\section*{The Bell--Evans--Polanyi relation from crossing curves: limits and scaling}

\subsection*{Premises and dimensions}

An N$_2$ molecule dissociates on a metal surface along one coordinate $x$, which grows as the N--N bond lengthens. Two diabatic curves describe the step: $U_1(x)$ for the intact molecule and $U_2(x)$ for two adsorbed atoms. The minimum of $U_1$ is the zero of energy. The minimum of $U_2$ lies at the reaction energy $\Delta$, which is negative for an exothermic step. Zero-point energies are left out, and three premises hold throughout.
\begin{enumerate}
\item A change of surface shifts $U_2$ rigidly up or down and leaves $U_1$ unchanged.
\item At $\Delta=0$ the curves cross at $x=0$ and height $E_0>0$, with slopes $m_1>0$ and $-m_2<0$.
\item A constant coupling $V\ge0$, the same on every surface, mixes the two orthonormal states, and the reaction follows the lower energy eigenvalue.
\end{enumerate}
The barrier $E_a$ is the height of the top above the reactant well. We treat two shapes, straight lines and parabolas, both fixed by these parameters.

\paragraph{Predict.} Both slopes are doubled while $E_0$, $\Delta$ and $V$ stay fixed. What happens to the barrier?

\paragraph{Answer.} Five quantities built from two dimensions, energy and length, form three independent dimensionless groups. With $M=m_1+m_2$,
\begin{equation}
E_a=E_0\,f(\alpha,u,v),\qquad \alpha=\frac{m_1}{M},\qquad u=\frac{\Delta}{E_0},\qquad v=\frac{V}{E_0}.
\end{equation}
We also write $\beta=1-\alpha=m_2/M$ and define the length $\ell=2E_0/M$. Doubling both slopes halves $\ell$ and changes none of the three groups, so the barrier stays the same.

\subsection*{Straight lines: the slope ratio}

Let the curves be straight over a region that contains the crossing and the top:
\begin{equation}
U_1=E_0+m_1x,\qquad U_2=E_0+\Delta-m_2x.
\end{equation}
The wells lie outside this region, and their energies are held at $0$ and $\Delta$.

\paragraph{Predict.} At $V=0$, does the barrier respond more to $\Delta$ when the reactant curve is steep or when it is flat?

\paragraph{Answer.} Setting $U_1=U_2$ puts the crossing at $x_c=\Delta/M$. The crossing slides along the reactant curve, so its height is
\begin{equation}\label{eq:bep}
E_c=E_0+m_1x_c=E_0+\alpha\Delta .
\end{equation}
At $V=0$ this height is the barrier, and Eq.~\eqref{eq:bep} is the Bell--Evans--Polanyi relation. In terms of the ratio $r=m_1/m_2$,
\begin{equation}
\alpha=\frac{r}{1+r}=
\begin{cases}
r-r^2+\dots, & r\ll1,\\
1-r^{-1}+r^{-2}-\dots, & r\gg1.
\end{cases}
\end{equation}
A flat reactant curve makes the barrier insensitive to $\Delta$, and a steep one passes on nearly the whole shift. The crossover is $r=1$, where $\alpha=1/2$.

The reverse step has the same top, the barrier $E_a-\Delta$ and the reaction energy $-\Delta$. Its coefficient is therefore
\begin{equation}
\alpha_{\rm rev}=\frac{d(E_a-\Delta)}{d(-\Delta)}=1-\alpha=\beta,
\end{equation}
and the forward and reverse coefficients sum to 1.

\subsection*{Straight lines: the coupling}

The matrix with diagonal elements $U_1,U_2$ and off-diagonal elements $V$ has the lower eigenvalue
\begin{equation}\label{eq:low}
E_-=\bar U-\sqrt{D^2+V^2},\qquad \bar U=\frac{U_1+U_2}{2},\qquad D=\frac{U_1-U_2}{2}.
\end{equation}
Expanding the root gives two regimes:
\begin{equation}\label{eq:zones}
E_-=
\begin{cases}
\bar U-V-\dfrac12\dfrac{D^2}{V}+\dots, & |D|\ll V,\\
\min(U_1,U_2)-\dfrac{V^2}{2|D|}+\dots, & |D|\gg V.
\end{cases}
\end{equation}
For straight lines $D=M(x-x_c)/2$, so the crossover $|D|=V$ lies at a distance $v\ell$ on either side of the crossing.

\paragraph{Predict.} At the crossing itself the energy falls by $V$. Does the top fall by more, by less or by the same amount?

\paragraph{Answer.} Write $\bar U=E_c+(\alpha-\beta)D$ and set $dE_-/dD=0$:
\begin{equation}\label{eq:stat}
\frac{D}{\sqrt{D^2+V^2}}=\alpha-\beta .
\end{equation}
Since $1-(\alpha-\beta)^2=4\alpha\beta$, the root equals $V/(2\sqrt{\alpha\beta})$ at this point. The position and height of the top follow:
\begin{equation}\label{eq:pos}
x^\ddagger=x_c+\frac{(\alpha-\beta)V}{M\sqrt{\alpha\beta}},
\end{equation}
\begin{equation}\label{eq:top}
E^\ddagger=E_c-2\sqrt{\alpha\beta}\,V=E_0+\alpha\Delta-\frac{2\sqrt{m_1m_2}}{m_1+m_2}\,V.
\end{equation}
A second differentiation confirms a maximum, with curvature of magnitude
\begin{equation}\label{eq:curv}
K=-E_-''(x^\ddagger)=\frac{2M^2(\alpha\beta)^{3/2}}{V}.
\end{equation}
For unequal slopes the top moves to the side where the flatter curve is the lower one, and it falls by less than $V$. The lowering is $2\sqrt r\,V/(1+r)$, which is unchanged under $r\to1/r$. It equals $V$ at $r=1$, falls to $V/2$ at $r=7\pm4\sqrt3$, and behaves as $2\sqrt r\,V(1-r+\dots)$ for $r\ll1$.

The lowering contains no $\Delta$, so the coupling changes the intercept and leaves $\alpha$ as it was. By the Hellmann--Feynman theorem, the weight of the product state in the lower eigenstate is
\begin{equation}
w=\frac{\partial E_-}{\partial U_2}=\frac12\left(1+\frac{D}{\sqrt{D^2+V^2}}\right).
\end{equation}
Equation~\eqref{eq:stat} gives $w=\alpha$ at the top: the coefficient is the product character of the transition state.

\subsection*{Parabolas: the reaction energy}

Now take parabolas with the same values and slopes at $x=0$ and with minima at $0$ and $\Delta$. With $t=x/\ell$ they are
\begin{equation}\label{eq:par}
U_1=E_0(1+\alpha t)^2,\qquad U_2=\Delta+E_0(1-\beta t)^2 .
\end{equation}
The wells lie at $t=-1/\alpha$ and $t=1/\beta$. We set $V=0$ for this section and require the crossing to lie between the wells.

\paragraph{Predict.} Does the crossing of the parabolas lie above or below the line of Eq.~\eqref{eq:bep}? Does the answer depend on the sign of $\Delta$?

\paragraph{Answer.} The condition $U_1=U_2$ is a quadratic equation, whose root between the wells is $t_c$:
\begin{equation}\label{eq:tc}
u=2t_c+(\alpha-\beta)t_c^2,\qquad t_c=\frac{u}{1+\sqrt{1+(\alpha-\beta)u}} .
\end{equation}
Using the first form to eliminate the term linear in $t_c$ from $(1+\alpha t_c)^2$ gives
\begin{equation}\label{eq:cross}
\frac{E_c}{E_0}=1+\alpha u+\alpha\beta\,t_c^2 .
\end{equation}
The last term is positive for either sign of $\Delta$, so the straight line is a lower bound. For small $u$ we have $t_c=u/2-(\alpha-\beta)u^2/8+\dots$, and hence
\begin{equation}\label{eq:series}
E_c=E_0+\alpha\Delta+\frac{\alpha\beta\,\Delta^2}{4E_0}-\frac{\alpha\beta(\alpha-\beta)\Delta^3}{8E_0^2}+\dots
\end{equation}
At $\alpha=1/2$ the series terminates, with $E_c=E_0(1+u/4)^2$.

Differentiating $U_1=U_2$ with respect to $\Delta$ shows that the slope rule survives with local slopes: $dE_c/d\Delta=a(t_c)$, where
\begin{equation}\label{eq:local}
a(t)=\frac{U_1'}{U_1'-U_2'}=\frac{\alpha(1+\alpha t)}{1+(\alpha-\beta)t}=\alpha+\alpha\beta t+\dots
\end{equation}
Its derivative $\alpha\beta/[1+(\alpha-\beta)t]^2$ is positive, so $a$ rises steadily from 0 at the reactant well to 1 at the product well. It passes the crossover value $1/2$ at $t=-(\alpha-\beta)/(\alpha^2+\beta^2)$.

\paragraph{Predict.} As the step becomes strongly exothermic, does the barrier vanish linearly in $\Delta$?

\paragraph{Answer.} By Eq.~\eqref{eq:tc}, the crossing reaches the reactant well at $u_-=-1/\alpha^2$ and the product well at $u_+=1/\beta^2$. At these ends $du/dt_c$ equals $2\beta/\alpha$ and $2\alpha/\beta$ respectively. To leading order in the distance from each end, Eq.~\eqref{eq:par} then gives
\begin{equation}
\frac{E_c}{E_0}\simeq\frac{\alpha^4}{4\beta^2}(u-u_-)^2,\qquad
\frac{E_c-\Delta}{E_0}\simeq\frac{\beta^4}{4\alpha^2}(u_+-u)^2 .
\end{equation}
The forward barrier vanishes quadratically at the exothermic end, and the reverse barrier does so at the endothermic end. The premise of a crossing between the wells restricts these results to $u_-\le u\le u_+$.

\subsection*{Parabolas with coupling}

\paragraph{Predict.} Once the curves bend, does a weak coupling still leave the coefficient unchanged?

\paragraph{Answer.} Take $\Delta=0$ and let $v\to0$ at fixed $\alpha$. To leading order, Eq.~\eqref{eq:pos} places the top at $t^\ddagger=(\alpha-\beta)v/(2\sqrt{\alpha\beta})$. There the parabolas exceed their tangents by $E_0\alpha^2t^{\ddagger2}$ and $E_0\beta^2t^{\ddagger2}$. First-order perturbation theory adds these with the weights $\beta$ and $\alpha$, which raises the top by $E_0\alpha\beta t^{\ddagger2}=E_0(\alpha-\beta)^2v^2/4$.

At the reactant well the gap $2|D|$ is $E_0/\alpha^2$, so Eq.~\eqref{eq:zones} lowers the well by $E_0\alpha^2v^2$. Both changes raise the barrier:
\begin{equation}\label{eq:weak}
\frac{E_a}{E_0}=1-2\sqrt{\alpha\beta}\,v+\left[\alpha^2+\frac{(\alpha-\beta)^2}{4}\right]v^2+O(v^3).
\end{equation}
Because the top is stationary in $x$, its height changes with $\Delta$ at the rate $w$. Stationarity also means $(1-w)U_1'+wU_2'=0$, so $w=a(t^\ddagger)$. The well contributes at order $v^2$, and Eq.~\eqref{eq:local} gives
\begin{equation}\label{eq:slope}
\left.\frac{dE_a}{d\Delta}\right|_{\Delta=0}=\alpha+\frac{(\alpha-\beta)\sqrt{\alpha\beta}}{2}\,v+O(v^2).
\end{equation}
For these parabolas with unequal slopes, a weak coupling thus pushes the coefficient away from $1/2$.

\paragraph{Predict.} For $\alpha=1/2$ and $\Delta=0$, the straight-line top reaches zero at $V=E_0$. Where does the barrier of the parabolas vanish?

\paragraph{Answer.} In this case $E_-/E_0=1+t^2/4-\sqrt{t^2+v^2}$. For $v<2$ the top lies at $t=0$, with energy $E_0(1-v)$, and the wells lie at $t^2=4-v^2$, with energy $-E_0v^2/4$. The difference is
\begin{equation}
E_a=E_0\left(1-\frac v2\right)^2,\qquad 0\le v\le2 .
\end{equation}
The sinking of the wells delays the loss of the barrier to $V=2E_0$. Beyond this crossover the three stationary points have merged into a single well.

\subsection*{Temperature and mass}

Let the rate constant have the classical transition-state form $k=\nu\exp(-E_a/k_BT)$, with the same prefactor $\nu$ on every surface. Temperature adds the group $k_BT/E_0$. On the line of Eq.~\eqref{eq:top}, the rate falls tenfold each time $\Delta$ rises by $\Delta_{10}=k_BT\ln10/\alpha$.

\paragraph{Predict.} Over what range of $\Delta$ does the straight line give the rate within a factor of about $e$: a range set by $E_0$, by $k_BT$, or by both?

\paragraph{Answer.} A correction changes the rate by a factor $e$ when it equals $k_BT$. Applying this criterion to the quadratic term of Eq.~\eqref{eq:series} and to the lowering in Eq.~\eqref{eq:top} gives the crossovers
\begin{equation}
\Delta_T=2\sqrt{\frac{E_0k_BT}{\alpha\beta}},\qquad V_T=\frac{k_BT}{2\sqrt{\alpha\beta}} .
\end{equation}
The range $|\Delta|<\Delta_T$ scales as the geometric mean of $E_0$ and $k_BT$, so it narrows as $\sqrt T$ on cooling.

For quantum motion with mass $\mu$ along $x$, replace the straight-line top by an inverted parabola of frequency $\omega_b=\sqrt{K/\mu}$. The thermal tunnelling factor of a parabolic barrier is
\begin{equation}\label{eq:kappa}
\kappa=\frac{b/2}{\sin(b/2)}=1+\frac{b^2}{24}+\dots,\qquad b=\frac{\hbar\omega_b}{k_BT}<2\pi .
\end{equation}
The condition on $b$ requires $T>T_c=\hbar\omega_b/(2\pi k_B)$. By Eq.~\eqref{eq:curv}, $T_c\propto M/\sqrt{\mu V}$ at fixed $\alpha$, so doubling both slopes doubles $T_c$ although it leaves the barrier height alone. Since $K$ contains no $\Delta$, this factor cancels from rate ratios between surfaces.

\subsection*{Numbers for N$_2$ on four model surfaces}

Consider the process gas N$_2$ at 700 K on four model surfaces, A to D, of a contact or wiring metal. We assume $E_0=2$ eV, $m_1=7$ eV/\AA, $m_2=3$ eV/\AA, $V=0.3$ eV and $\mu=7$ amu. The assumed reaction energies of A to D are $-1.5$, $-0.5$, $0.5$ and $1.5$ eV. All results are those of this model and belong to no particular metal.

The groups are $\alpha=0.70$, $\beta=0.30$ and $v=0.15$, and the length scale is $\ell=0.400$ \AA. For straight lines the coupling lowers the top by 0.275 eV and moves it 0.0262 \AA\ towards the products. For the uncoupled parabolas the forward barrier vanishes at $\Delta=-4.08$ eV, the local coefficient is $1/2$ at $-2.38$ eV, and the reverse barrier vanishes at $22.2$ eV.

In the table, energies are in eV. The last column is the difference between the top and the reactant minimum of Eq.~\eqref{eq:low}, located numerically for the parabolas.

\begin{center}
\begin{tabular}{ccccccc}
\hline
 & & \multicolumn{3}{c}{Without coupling} & \multicolumn{2}{c}{With coupling}\\
Surface & $\Delta$ & Lines & Parabolas & $a(t_c)$ & Lines & Parabolas\\
 & & Eq.~\eqref{eq:bep} & Eq.~\eqref{eq:cross} & Eq.~\eqref{eq:local} & Eq.~\eqref{eq:top} & \\
\hline
A & $-1.5$ & 0.950 & 1.020 & 0.598 & 0.675 & 0.761\\
B & $-0.5$ & 1.650 & 1.657 & 0.672 & 1.375 & 1.402\\
C & $0.5$ & 2.350 & 2.356 & 0.724 & 2.075 & 2.110\\
D & $1.5$ & 3.050 & 3.102 & 0.765 & 2.775 & 2.866\\
\hline
\end{tabular}
\end{center}

At $\Delta=0$ the expansion \eqref{eq:weak} gives 1.749 eV, and the numerical barrier is 1.749 eV. To first order in $v$, Eq.~\eqref{eq:slope} raises the coefficient to 0.714.

The thermal scales are $\Delta_{10}=0.198$ eV, $\Delta_T=1.52$ eV and $V_T=0.0658$ eV. Since $V_T<V<E_0$, a coupling that removes a small part of $E_0$ still multiplies the straight-line rate by 95. The tunnelling crossover is $T_c=362$ K, below the chosen temperature, and Eq.~\eqref{eq:kappa} gives $\kappa=1.62$.

\paragraph{Predict.} Surfaces A and D lie close to $-\Delta_T$ and $+\Delta_T$. Does the straight line do better for their individual rates or for the ratio of the two?

\paragraph{Answer.} With coupling, the lines overestimate the classical rates of the parabolas by factors of 4.2 on A and 4.5 on D. The quadratic term of Eq.~\eqref{eq:series} is even in $\Delta$ and cancels between these two surfaces, so the ratio fares better: $\log_{10}(k_{\rm A}/k_{\rm D})$ is 15.12 for the lines and 15.15 for the parabolas.

The plot below shows the barrier against $\Delta$ for both shapes at $E_0=2$ eV and $\alpha=0.70$, without coupling and with $V=0.3$ eV; the marks are $\pm\Delta_T$ at 700 K. The coupling lowers the straight line by 0.275 eV and leaves its slope unchanged. The barriers of the parabolas bend upward from the lines on both sides, so the errors near $-\Delta_T$ and $+\Delta_T$ have the same sign and largely cancel in the ratio of the rates.

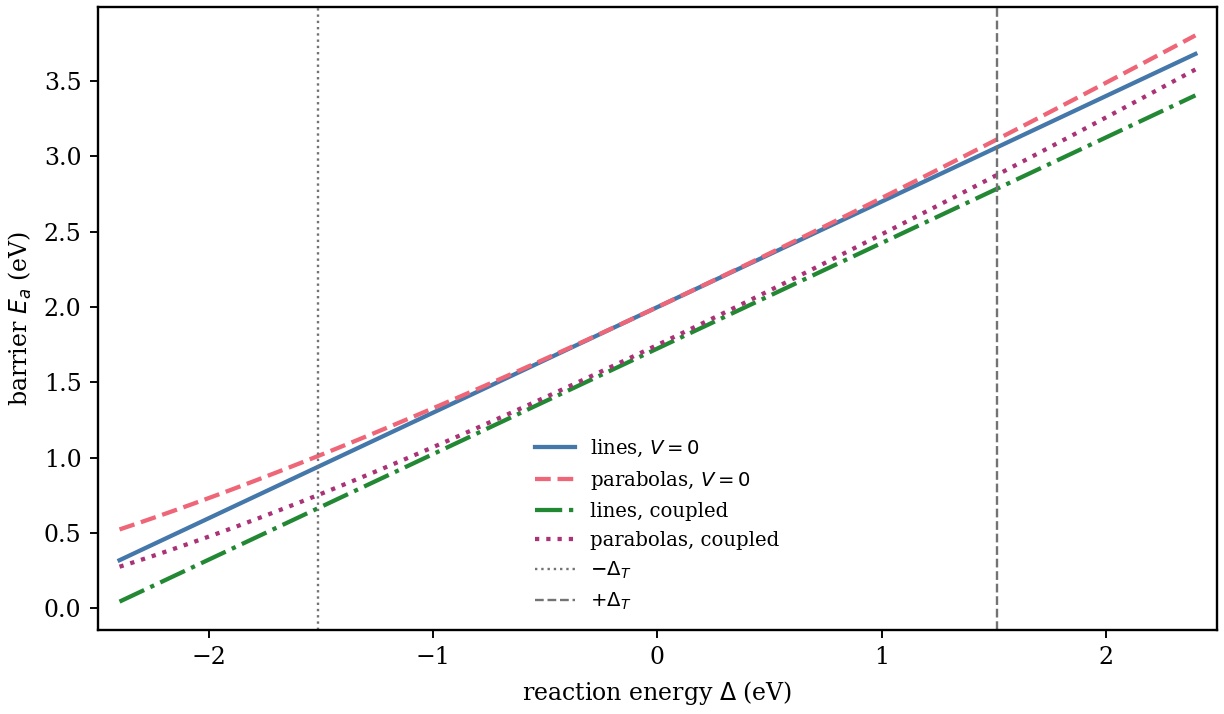

